## Appendix: Depth per cycle, scallop size and lag cancellation in cyclic deep etching

### 1. Premises and conventions

A trench is etched into silicon through an oxide mask by repeating two steps. A deposition step of duration $t_d$ coats all surfaces with polymer. An etch step of duration $t_e$ then removes the polymer from the trench floor and etches the silicon exposed there. The derivation uses these premises.

1. The depth $z$ is counted downward from the silicon surface, and the aspect ratio is $A=z/w$ with a fixed trench width $w$. The mask thickness and the scallops are not counted in $A$.
2. The floor is characterised by three positive, differentiable functions of $A$: the polymer deposition rate $R_d$ during the deposition step, the polymer removal rate $R_p$ during the etch step, and the etch rate $R_e$ of bare silicon during the etch step. Each is a thickness per time.
3. Within one cycle the three rates keep the values that belong to the aspect ratio at the start of the cycle.
4. Silicon under polymer is not etched, no polymer is deposited during the etch step, and switching between the steps takes no time.
5. In each cycle the removed region ends at the side wall in a circular arc of radius $r$. The arc is tangent to the new floor, and the centres of all arcs on one wall lie on one vertical line.

A prime denotes the derivative with respect to $A$ at fixed $t_e$ and $t_d$.

### 2. Depth per cycle

Let the floor be free of polymer when a cycle begins. The deposition step leaves a film of thickness $R_d t_d$. At time $t$ after the start of the etch step the remaining thickness is

$$h(t)=R_d t_d-R_p t ,$$

as long as this is positive. It reaches zero at the clearing time

$$t_c=\frac{R_d\,t_d}{R_p}. \tag{1}$$

If $t_c<t_e$, silicon is etched at the rate $R_e$ from $t_c$ to $t_e$, and the floor descends by

$$p=\int_{t_c}^{t_e}R_e\,dt=R_e\,(t_e-t_c). \tag{2}$$

The floor is again free of polymer at the end, so the assumption made at the start of the cycle holds for the next one.

If $t_c>t_e$, the etch step leaves a film of thickness $R_d t_d-R_p t_e>0$. The depth has not changed, so neither have the rates, and each further cycle adds the same positive amount to the film. The floor then stays covered and etching has stopped. For $t_c=t_e$ the film vanishes at the moment the step ends, and $p=0$. The condition for progress is therefore

$$t_c<t_e\quad\Longleftrightarrow\quad R_d t_d<R_p t_e. \tag{3}$$

Equations (1) and (2) also fix the effect of shortening the cycle. If $t_e$ and $t_d$ are both multiplied by a factor $\lambda$, then $t_c$ and $p$ are multiplied by $\lambda$ as well. The mean etch rate $p/(t_e+t_d)$ and the ratio $t_c/t_e$ stay the same.

### 3. Scallop depth

By premise 5 each arc centre lies at a height $r$ above the floor that its cycle produces. Successive floors are a distance $p$ apart, so successive centres are also a distance $p$ apart.

Let $X$ be the horizontal distance from the line of centres into the silicon. A circle whose centre is at vertical distance $y$ from the point considered reaches

$$X=\sqrt{r^2-y^2}.$$

This decreases with $y$, so at each depth the nearest centre determines how far the silicon has been removed. The largest reach is $X=r$, at the depth of a centre. Between two neighbouring centres the distance to the nearer one is greatest at the midpoint, where $y=p/2$. For $p<2r$ the circles overlap there, and they meet in a cusp at $X=\sqrt{r^2-p^2/4}$. The scallop depth, measured from the cusp to the deepest point of the arc, is

$$s=r-\sqrt{r^2-\frac{p^2}{4}}\,,\qquad p<2r. \tag{4}$$

To obtain the form for shallow scallops, write (4) as $r-s=\sqrt{r^2-p^2/4}$ and square both sides:

$$r^2-2rs+s^2=r^2-\frac{p^2}{4}\quad\Longrightarrow\quad s\,(2r-s)=\frac{p^2}{4}. \tag{5}$$

Division by $2r$ gives

$$\frac{p^2}{8r}=s\left(1-\frac{s}{2r}\right). \tag{6}$$

The expression $p^2/(8r)$ thus falls short of $s$ by the fraction $s/(2r)$, which tends to zero with $p/r$. Expanding the root in (4) gives the same leading term and the next one:

$$s=\frac{p^2}{8r}+\frac{p^4}{128\,r^3}+\dots \tag{7}$$

Equation (5) can also be solved for the radius, $r=s/2+p^2/(8s)$, so that a scallop depth and a spacing determine $r$.

The effect of a shorter cycle on the scallops depends on how $r$ responds. If $r$ is held fixed while both step times are multiplied by $\lambda$, the leading term of (7) is multiplied by $\lambda^2$. If instead $r=\rho p$ with a fixed number $\rho>1/2$, equation (4) becomes $s=p\,(\rho-\sqrt{\rho^2-1/4})$, and $s$ is multiplied by $\lambda$.

When $p$ changes from cycle to cycle at fixed $r$, equation (4) applies to each pair of neighbouring arcs with their own spacing. Since $s$ increases with $p$, the greatest spacing gives the deepest scallop.

### 4. Condition for lag cancellation

Aspect-ratio lag is the dependence of $p$ on $A$ at given step times. Trenches of different width that have reached the same depth have different $A$, so this dependence makes their depths diverge. Differentiating (2) with the product rule gives

$$p'=R_e'\,(t_e-t_c)-R_e\,t_c'. \tag{8}$$

The lag vanishes to first order at an aspect ratio where $p'=0$, that is, where

$$(t_e-t_c)\,\frac{dR_e}{dA}=R_e\,\frac{dt_c}{dA}. \tag{9}$$

This condition becomes a rule for the step times when the relative slopes of the rates are introduced:

$$a=-\frac{R_e'}{R_e},\qquad b=-\frac{R_d'}{R_d},\qquad c=-\frac{R_p'}{R_p}. \tag{10}$$

A positive slope means that the rate falls with increasing aspect ratio. Taking the logarithm of (1) and differentiating at fixed $t_d$ gives

$$\frac{t_c'}{t_c}=\frac{R_d'}{R_d}-\frac{R_p'}{R_p}=-(b-c). \tag{11}$$

With $g=b-c$, division of (9) by $-R_e$ yields

$$a\,(t_e-t_c)=g\,t_c. \tag{12}$$

Let the silicon etch rate fall with aspect ratio, $a>0$. For an advancing floor the left side of (12) is positive, and therefore $g$ must be positive. The relative slope $b$ of the deposition rate has to exceed the relative slope $c$ of the polymer removal rate. The clearing time then becomes shorter as the trench deepens, and the time gained offsets the slower silicon etching.

Solving (12) for the clearing time gives

$$\frac{t_c}{t_e}=\frac{a}{a+g}, \tag{13}$$

which lies between 0 and 1 for positive $a$ and $g$, in agreement with (3). Inserting (1) gives the ratio of the step times,

$$\frac{t_d}{t_e}=\frac{R_p}{R_d}\,\frac{a}{a+g}, \tag{14}$$

and inserting (13) into (2) gives the depth per cycle at cancellation,

$$p_*=R_e\,t_e\,\frac{g}{a+g}. \tag{15}$$

Two targets, the depth per cycle $p_*$ and the aspect ratio $A_*$ at which the lag vanishes, therefore determine the two step times. With all rates and slopes taken at $A_*$, equations (14) and (15) give

$$t_e=\frac{p_*}{R_e}\,\frac{a+g}{g},\qquad t_d=\frac{R_p}{R_d}\,\frac{p_*}{R_e}\,\frac{a}{g}. \tag{16}$$

### 5. Residual lag over a range of aspect ratios

Condition (9) refers to one aspect ratio. For $p$ to keep a constant value $p_*$ over a whole interval at fixed step times, (2) would require $t_c(A)=t_e-p_*/R_e(A)$ throughout that interval. To find what remains when this is not met, take a model with constant relative slopes,

$$R_e=R_{e0}e^{-aA},\qquad R_d=R_{d0}e^{-bA},\qquad R_p=R_{p0}e^{-cA}, \tag{17}$$

with $a>0$ and $g=b-c>0$. Equation (1) then gives $t_c(A)=t_c(0)\,e^{-gA}$, and (8) becomes

$$p'=R_e\left[(a+g)\,t_c(A)-a\,t_e\right]. \tag{18}$$

The bracket decreases with $A$ because $t_c$ does. It is positive below the aspect ratio $A_*$ at which (13) holds and negative above it. Hence $p$ has a single maximum, located at $A_*$ and equal to $p_*$.

Let $u=A-A_*$. Relative to their values at $A_*$, the silicon rate carries the factor $e^{-au}$ and the clearing time the factor $e^{-gu}$. With (13) and (15),

$$\frac{p}{p_*}=e^{-au}\,\frac{a+g}{g}\left[1-\frac{a}{a+g}\,e^{-gu}\right]
=\frac{(a+g)\,e^{-au}-a\,e^{-(a+g)u}}{g}\equiv F(u). \tag{19}$$

Expansion about $u=0$ gives

$$F(u)=1-\frac{a(a+g)}{2}\,u^2+\frac{a(a+g)(2a+g)}{6}\,u^3+\dots \tag{20}$$

The linear term is absent, as (9) demands. The quadratic term is nonzero, so this model cannot keep $p$ constant over an interval at fixed step times.

The two sides of the maximum can be compared without the expansion. From (19),

$$F(u)-F(-u)=\frac{2}{g}\left[a\sinh\big((a+g)u\big)-(a+g)\sinh(au)\right]. \tag{21}$$

The function $\sinh(x)/x$ increases for $x>0$. Therefore $\sinh((a+g)u)/(a+g)>\sinh(au)/a$ for $u>0$, and the bracket in (21) is positive. On an interval centred on $A_*$ the smallest depth per cycle thus occurs at the lower end.

There is also an upper limit on $A_*$. The etch has to start at $A=0$, so (3) requires $t_c(0)<t_e$. Since $t_c(0)=t_c(A_*)\,e^{gA_*}$, equation (13) turns this into

$$\frac{a}{a+g}\,e^{gA_*}<1\quad\Longleftrightarrow\quad A_*<\frac{1}{g}\ln\!\left(1+\frac{g}{a}\right). \tag{22}$$

### 6. Number of cycles and mask loss

Let the target depth be $H$, and choose $A_*=H/(2w)$, the middle of the range $0\le A\le H/w$. By Section 5 every cycle that starts at a depth between 0 and $H$ advances the floor by at least $p(0)=p_*F(-A_*)$ and at most $p_*$.

Let $N$ be the number of the cycle in which the depth first reaches or passes $H$. After $N$ cycles the depth is at most $Np_*$, so $Np_*\ge H$. After $N-1$ cycles it is at least $(N-1)\,p(0)$ and still below $H$. Together,

$$\frac{H}{p_*}\le N<\frac{H}{p(0)}+1. \tag{23}$$

The same bounds on the advance limit the spread between trenches. Trenches of width $w$ or more, etched together to depths not exceeding $H$, remain in the range $0\le A\le H/w$. After equal numbers of cycles, the ratio of the smallest to the greatest depth among them is at least $F(-A_*)$.

For the mask, add the premise that its top surface gains and loses polymer at the rates $R_{d0}$ and $R_{p0}$, and that bare oxide is etched at a constant rate $R_m$. The oxide is then bare for a time $t_e-t_c(0)$ in each cycle. Since $p(0)=R_{e0}\,[t_e-t_c(0)]$, the loss per cycle is

$$m=R_m\,[t_e-t_c(0)]=\frac{p(0)}{S},\qquad S=\frac{R_{e0}}{R_m}. \tag{24}$$

Multiplying by $N$ and using the upper bound in (23) gives the total loss

$$M=Nm<\frac{H+p(0)}{S}. \tag{25}$$

### 7. Numerical illustration: a through-wafer etch

A silicon wafer of thickness $H=$ 500 µm is to be etched through in trenches of width $w=$ 50 µm, with a depth per cycle $p_*=$ 0.8 µm at the point of cancellation. The rates follow the model (17). The parameters in the table are assumed, and the results below belong to this model.

| Assumed parameter | Value |
|---|---|
| silicon etch rate $R_{e0}$ | 0.2 µm/s |
| polymer deposition rate $R_{d0}$ | 10 nm/s |
| polymer removal rate $R_{p0}$ | 12 nm/s |
| relative slopes $a$, $b$, $c$ | 0.03, 0.07, 0.02 |
| arc radius $r$ | 1.2 µm |
| oxide etch rate $R_m$ | 1.2 nm/s |
| initial oxide thickness | 4 µm |

**Step times.** The final aspect ratio is $H/w=$ 10.0, and the middle of the range is $A_*=$ 5.00. The limit (22) is 19.6, so this choice is admissible. With $g=$ 0.0500, the silicon rate at $A_*$ is 0.172 µm/s, and (16) gives

$$t_e= 7.44\ \text{s},\qquad t_d= 4.30\ \text{s}.$$

The clearing time is 3.58 s at the wafer surface and 2.79 s at $A_*$. Both are shorter than the etch step.

**Scallops.** With $p=p_*$, equation (4) gives $s=$ 68.6 nm, while $p_*^2/(8r)$ gives 66.7 nm. The shortfall is 2.86 %, equal to $s/(2r)$ as (6) requires. In the first cycle $p$ has its smallest value, 0.771 µm, for which (4) gives 63.6 nm. The scallop depths on the wall lie between these two values of (4).

**Lag.** Equation (19) gives $F(-A_*)=$ 0.964 at the surface and $F(A_*)=$ 0.975 at full depth. The depth per cycle therefore stays within 3.62 % of its maximum through the whole wafer. If the clearing time did not depend on $A$, (2) would make $p$ proportional to $R_e$, and it would fall by 25.9 % from the surface to full depth. When the deepest of several trenches of width $w$ or more reaches 500 µm, the shallowest is at least 482 µm deep.

The plot below shows the depth per cycle against the aspect ratio for the tabulated rates and the fixed step times $t_e=$ 7.44 s and $t_d=$ 4.30 s, together with the result for a clearing time held at its value at $A_*$, 2.79 s. The curves meet at $A_*$, where the full result has its shallow maximum, while the curve for the fixed clearing time falls steadily over the whole range.

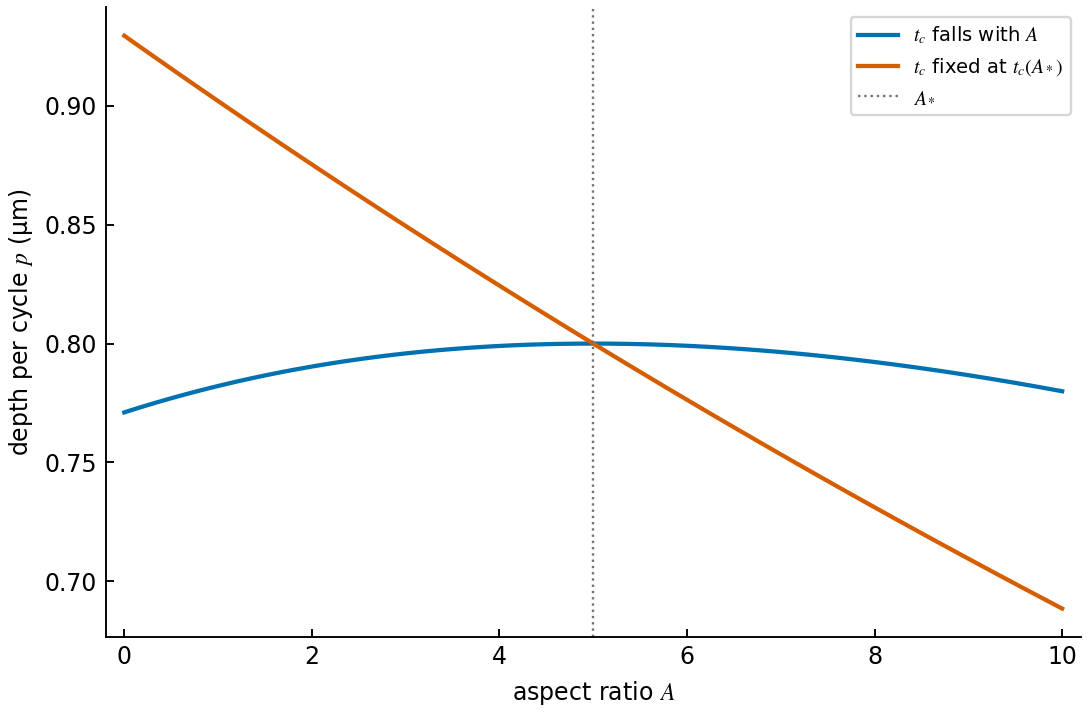

**Cycles and mask.** By (23) the number of cycles is at least 625 and less than 649.4. With $t_e+t_d=$ 11.7 s per cycle, the etch takes between 7330 s and 7620 s. The ratio of etch rates is $S=$ 167, and (25) limits the oxide loss to less than 3.00 µm. The assumed mask therefore survives the through-wafer etch with more than 0.995 µm of oxide left.